**Subject: Lattice velocity for the Yb run: use 11 mm/s**

Dear Nilufar,

You asked how fast the lattice must move if atoms that start at rest are to drift by no more than 0.3 mm/s once it is on. I computed the drift from the exact bands for $^{174}$Yb in a 532 nm lattice, ramped up slowly to $4E_r$ ($E_r$ is the recoil energy). On the red curve, look for the stretches that lie below 0.3 mm/s.

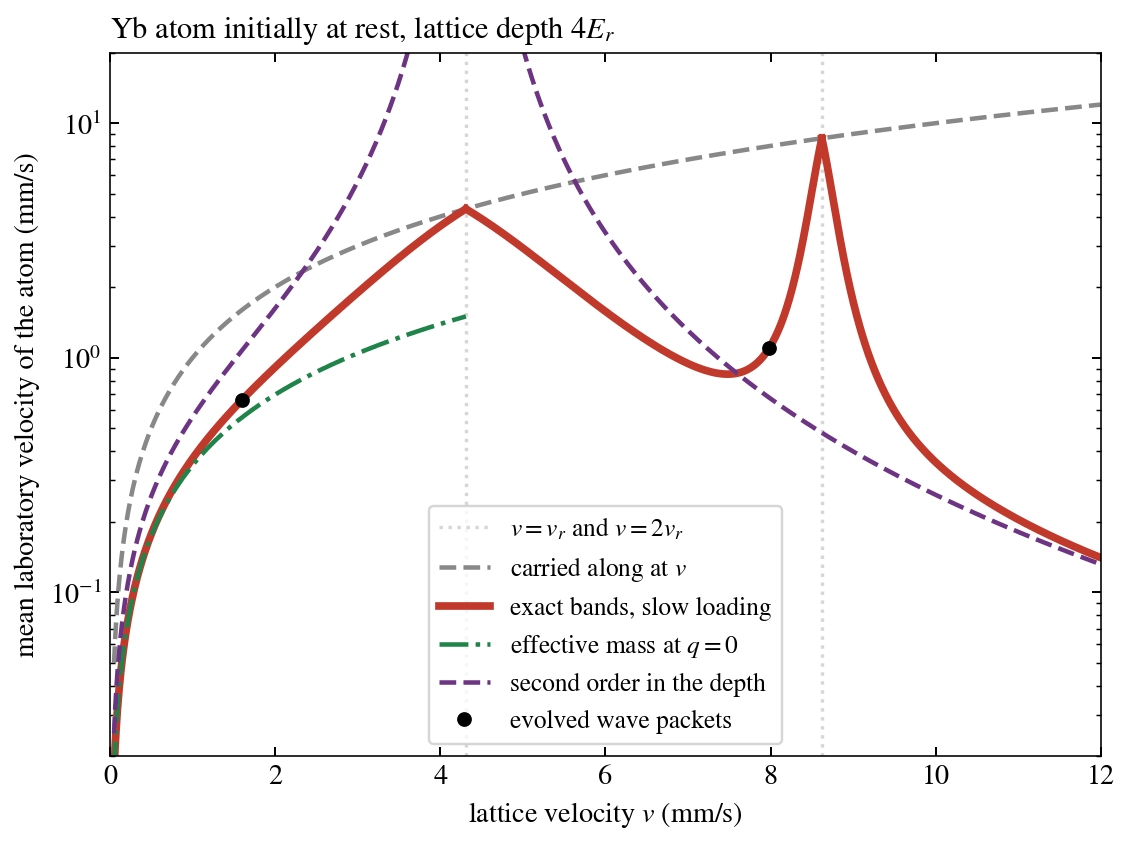

There are two. The slow one ends before 1 mm/s, and there the atoms still pick up more than a third of the lattice velocity. The other begins beyond the second dotted line and stays open to the edge of the plot. Between the dotted lines nothing qualifies: compare the floor of that trough with your limit.

So please set 11 mm/s, a beam detuning of about 41 kHz. The drift is then about 0.2 mm/s, or 2% of the lattice velocity.

The second-order formula (purple) is good enough for small corrections at this setting: it is low by roughly 0.02 mm/s. Don't use it to choose a velocity near 8.6 mm/s, though. Follow it across the second dotted line and it passes smoothly under the red peak, too low by a factor of nearly twenty. At $v=2v_r$, with $v_r$ the recoil velocity, the lattice resonantly links the atom to a state four photon recoils away. That takes two successive lattice couplings, and a drift formula of second order in the depth does not contain this resonance.

The red curve also sets your temperature requirement. It is for a single initial velocity, without interactions or gravity along the beams. For an atom already moving with the lattice, subtract its velocity from 11 mm/s and read off the velocity it gains. The gain reaches 0.3 mm/s at about 10.3 mm/s on the axis, a head start of only 0.7 mm/s. Keep the rms velocity spread along the beams well below that: a thermal gas has 0.2 mm/s at 1 nK, but already 0.7 mm/s at 10 nK.

Best wishes,
Tomasz